# Supply-line voltage drop in an emissive panel: one feed against two

I compare the greatest voltage drop along a pixel supply line fed at one end with that along the same line fed at both ends. For $N$ equal pixel currents $I$ and segment resistance $r$, the results are

$$
D_1=\frac{rI\,N(N+1)}{2},\qquad
D_2=\begin{cases}\dfrac{rI\,N(N+2)}{8}, & N\ \text{even},\\ \dfrac{rI\,(N+1)^2}{8}, & N\ \text{odd}.\end{cases}
$$

For large $N$ the second tends to $rIN^2/8$, and $D_2/D_1$ tends to $1/4$.

## Premises and conventions

1. The line is a chain of nodes numbered $0,1,2,\dots$ from the left. The left feed holds node 0 at the supply voltage $V_s$. Pixels sit at nodes $1$ to $N$.
2. Neighbouring nodes are joined by equal resistances $r$. The segment between the left feed and the first pixel also has resistance $r$.
3. Each pixel draws the same steady current $I>0$, independent of its local supply voltage. I therefore treat the pixel circuit as an ideal current sink.
4. The line has no cross-connections to other lines.
5. For two feeds, I add node $N+1$, joined to node $N$ by one more resistance $r$. The right feed holds this node at the same voltage $V_s$. The feeds themselves have no internal resistance.

I write the voltage drop at node $n$ as

$$
d_n=V_s-V_n ,
$$

so $d_0=0$, and a positive $d_n$ means that the node lies below the supply voltage. I call $J_m$ the current from node $m$ to node $m+1$, counted positive to the right.

## The drop for an unspecified right end

Charge conservation at pixel node $n$ says that the current arriving from the left equals the pixel current plus the current leaving to the right:

$$
J_{n-1}=I+J_n,\qquad n=1,\dots,N .
$$

The current therefore falls by $I$ at each pixel. Applying this relation $m$ times from the left feed gives

$$
J_m=J_0-mI,\qquad m=0,\dots,N .
$$

Ohm's law for the segment between nodes $m$ and $m+1$ gives $V_m-V_{m+1}=rJ_m$, which in terms of the drops is

$$
d_{m+1}-d_m=rJ_m=r(J_0-mI).
$$

I add these differences from $m=0$ to $m=n-1$. The intermediate drops cancel in pairs, and $d_0=0$, so

$$
d_n=r\sum_{m=0}^{n-1}(J_0-mI)
=r\left[nJ_0-\frac{n(n-1)}{2}I\right].
$$

The last step uses $0+1+\dots+(n-1)=n(n-1)/2$. One constant, the left feed current $J_0$, remains to be found. The condition at the right end supplies it.

## One feed

With no right feed, no current leaves the last pixel node to the right. Hence $J_N=0$, and $J_N=J_0-NI$ gives

$$
J_0=NI .
$$

The left feed carries the whole pixel current. Substitution into the general expression gives

$$
d_n^{(1)}=rI\left[nN-\frac{n(n-1)}{2}\right]
=\frac{rI}{2}\,n(2N+1-n),\qquad n=1,\dots,N .
$$

To locate the greatest drop I look at the step into node $n$:

$$
d_n^{(1)}-d_{n-1}^{(1)}=rI(N-n+1).
$$

For $1\le n\le N$ this is at least $rI$, so the drop rises at every step and is greatest at the far pixel. Setting $n=N$ gives

$$
D_1=d_N^{(1)}=\frac{rI\,N(N+1)}{2}.
$$

The segment currents are $NI,(N-1)I,\dots,I$, and $D_1$ is $r$ times their sum.

## Two feeds at equal voltage

The right feed sets $V_{N+1}=V_s$, so $d_{N+1}=0$. The general expression holds at $n=N+1$ because all $N+1$ segments obey Ohm's law and all $N$ pixel nodes conserve charge. It gives

$$
0=r\left[(N+1)J_0-\frac{(N+1)N}{2}I\right].
$$

Since $r(N+1)$ is nonzero, I can divide by it:

$$
J_0=\frac{NI}{2}.
$$

The current in the last segment is $J_N=J_0-NI=-NI/2$. The minus sign means that the right feed sends $NI/2$ to the left. The two feeds share the load equally.

The drop at pixel $n$ becomes

$$
d_n^{(2)}=rI\left[\frac{nN}{2}-\frac{n(n-1)}{2}\right]
=\frac{rI}{2}\,n(N+1-n).
$$

Replacing $n$ by $N+1-n$ leaves this unchanged, as the mirror symmetry of the line requires.

### Where the drop is greatest

The step from node $n$ to node $n+1$ is

$$
d_{n+1}^{(2)}-d_n^{(2)}=rI\left(\frac N2-n\right).
$$

It is positive for $n<N/2$ and negative for $n>N/2$. The two parities of $N$ need separate treatment.

**Even $N$.** The step is zero at $n=N/2$. Nodes $N/2$ and $N/2+1$ therefore share the greatest drop,

$$
D_2=\frac{rI}{2}\,\frac N2\left(\frac N2+1\right)=\frac{rI\,N(N+2)}{8}.
$$

**Odd $N$.** The last positive step starts at $n=(N-1)/2$ and ends at the middle pixel, $n=(N+1)/2$. The next step is negative. The greatest drop is

$$
D_2=\frac{rI}{2}\left(\frac{N+1}{2}\right)^2=\frac{rI\,(N+1)^2}{8}.
$$

## The large-$N$ forms and the factor of four

I divide $D_2$ by the proposed form $rIN^2/8$:

$$
\frac{D_2}{rIN^2/8}=
\begin{cases}1+\dfrac2N, & N\ \text{even},\\ \left(1+\dfrac1N\right)^2, & N\ \text{odd}.\end{cases}
$$

Both expressions tend to 1 as $N\to\infty$, which establishes $D_2\simeq rIN^2/8$. In the same way $D_1/(rIN^2/2)=1+1/N$ tends to 1.

The ratio of the greatest drops at finite $N$ is

$$
\frac{D_2}{D_1}=
\begin{cases}\dfrac{N+2}{4(N+1)}=\dfrac14+\dfrac{1}{4(N+1)}, & N\ \text{even},\\
\dfrac{N+1}{4N}=\dfrac14+\dfrac1{4N}, & N\ \text{odd}.\end{cases}
$$

The ratio lies above one quarter by at most $1/(4N)$ and approaches one quarter from above. For $N=1$ it equals $1/2$: the single pixel is then fed through two equal resistances in parallel.

The even case also shows where the factor comes from. The middle segment carries $J_{N/2}=NI/2-NI/2=0$, so I can remove it without changing any voltage. What remains is two separate lines, each fed at one end and each serving $N/2$ pixels. Putting $N/2$ in place of $N$ in $D_1$ gives

$$
\frac{rI}{2}\,\frac N2\left(\frac N2+1\right)=D_2 .
$$

Halving the number of pixels per feed halves both the number of segments in the path and, to leading order, the average current in them. The product falls to one quarter.

## A second route by superposition

The network is linear, so I can build the two-feed solution from two simpler ones.

First I leave the right feed disconnected but keep the extra segment. That segment carries no current, so node $N+1$ has the same drop as pixel $N$, namely $rIN(N+1)/2$.

Next I switch off the pixel currents, hold node 0 at zero drop, and inject a current $J_R$ at node $N+1$. It flows left through the whole chain and raises node $n$ by $rnJ_R$. At node $N+1$ the rise is $r(N+1)J_R$.

In the sum of the two solutions, node $N+1$ must have zero drop:

$$
\frac{rIN(N+1)}2-r(N+1)J_R=0
\quad\Longrightarrow\quad J_R=\frac{NI}{2}.
$$

This is the right feed current found above. The drop at pixel $n$ is then

$$
d_n^{(2)}=d_n^{(1)}-\frac{rI\,nN}{2}
=\frac{rI}{2}\,n(N+1-n),
$$

in agreement with the direct solution. The subtracted term is positive for every pixel, so the second feed lowers the drop at each of them, not just at the far end.

## A small case by hand

For $N=3$ the formulas give these drops in units of $rI$:

| Pixel | One feed | Two feeds |
|---|---|---|
| First | 3 | 1.5 |
| Second | 5 | 2.0 |
| Third | 6 | 1.5 |

With one feed the segment currents are $3I$, $2I$ and $I$, whose running sums are $3I$, $5I$ and $6I$. With two feeds the segment currents are $3I/2$, $I/2$, $-I/2$ and $-3I/2$. Their running sums are $3I/2$, $2I$, $3I/2$ and $0$, and the final zero is the condition at the right feed.

## Power lost in the line

An energy balance tests the sum of the drops over all pixels, not just the greatest drop. The feeds deliver $V_sNI$ in total, while the pixels receive $\sum_n V_nI$. The line must dissipate the difference:

$$
P=I\sum_{n=1}^{N}(V_s-V_n)=I\sum_{n=1}^{N}d_n .
$$

Joule's law gives the same power as $r\sum_m J_m^2$. For one feed, both sums yield

$$
P_1=rI^2\sum_{m=0}^{N}(N-m)^2=\frac{rI^2N(N+1)(2N+1)}{6}.
$$

The term $m=N$ is zero and stands for the absent right segment. For two feeds, both sums yield

$$
P_2=rI^2\sum_{m=0}^{N}\left(\frac N2-m\right)^2=\frac{rI^2N(N+1)(N+2)}{12}.
$$

Their ratio is

$$
\frac{P_2}{P_1}=\frac{N+2}{2(2N+1)}\longrightarrow\frac14\qquad(N\to\infty),
$$

so the line loss also falls to one quarter in the large-$N$ limit.

## The same result in terms of the whole line

Let $R_L=Nr$ and $I_L=NI$ be the resistance of $N$ segments and the total pixel current. With $n=sN$ and $0\le s\le1$, the two profiles become

$$
d^{(1)}=\frac{R_LI_L}{2}\,s\left(2-s+\frac1N\right),\qquad
d^{(2)}=\frac{R_LI_L}{2}\,s\left(1-s+\frac1N\right).
$$

If I let $N$ grow at fixed $R_L$ and $I_L$, the terms $1/N$ vanish. The first profile then reaches $R_LI_L/2$ at $s=1$, and the second reaches $R_LI_L/8$ at $s=1/2$. Dividing the same line and the same total current among more pixels therefore leaves a finite drop.

## Numerical illustration: a phone-panel supply line

I take a model phone organic-LED panel with titanium-aluminium supply lines. One line serves $N=$ 2400 pixels at a pitch $p=$ 65 µm, has width $w=$ 10 µm, and supplies $I=$ 100 nA to each pixel. I represent the layered metal by one assumed sheet resistance, $R_s=$ 0.05 Ω per square. The voltages below are thus results of this model line.

A segment of length $p$ and width $w$, with current uniform across its width, contains $p/w$ squares in series. Its resistance is

$$
r=R_s\frac pw ,
$$

which gives 0.325 Ω.

**One feed.** The left feed carries 240 µA. The greatest drop, at the far pixel, is

$$
D_1=\frac{rI\,N(N+1)}2 ,
$$

or 93.6 mV.

**Two feeds.** Each feed carries 120 µA. Since $N$ is even, the greatest drop occurs at pixels 1200 and 1201, and is

$$
D_2=\frac{rI\,N(N+2)}8 ,
$$

or 23.42 mV. The large-$N$ form $rIN^2/8$ gives 23.40 mV. The finite-$N$ value exceeds it by the fraction $2/N$, here 0.083 %.

The ratio $D_2/D_1$ is 0.2501. Connecting the second feed at equal voltage lowers the greatest drop on this model line by 70.2 mV.

With one feed the drop keeps rising up to the last pixel, but ever more slowly. The curves show $d_n^{(1)}$ and $d_n^{(2)}$ along the model line, with $N=$ 2400, $r=$ 0.325 Ω and $I=$ 100 nA held fixed. With two feeds the drop is greatest at the middle of the line and falls back towards zero at the right end.

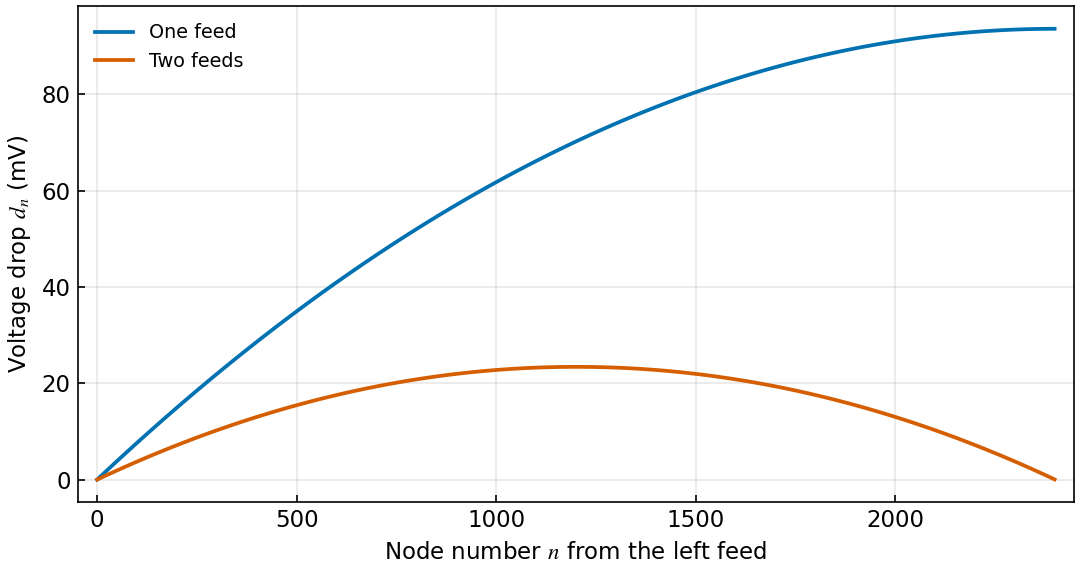

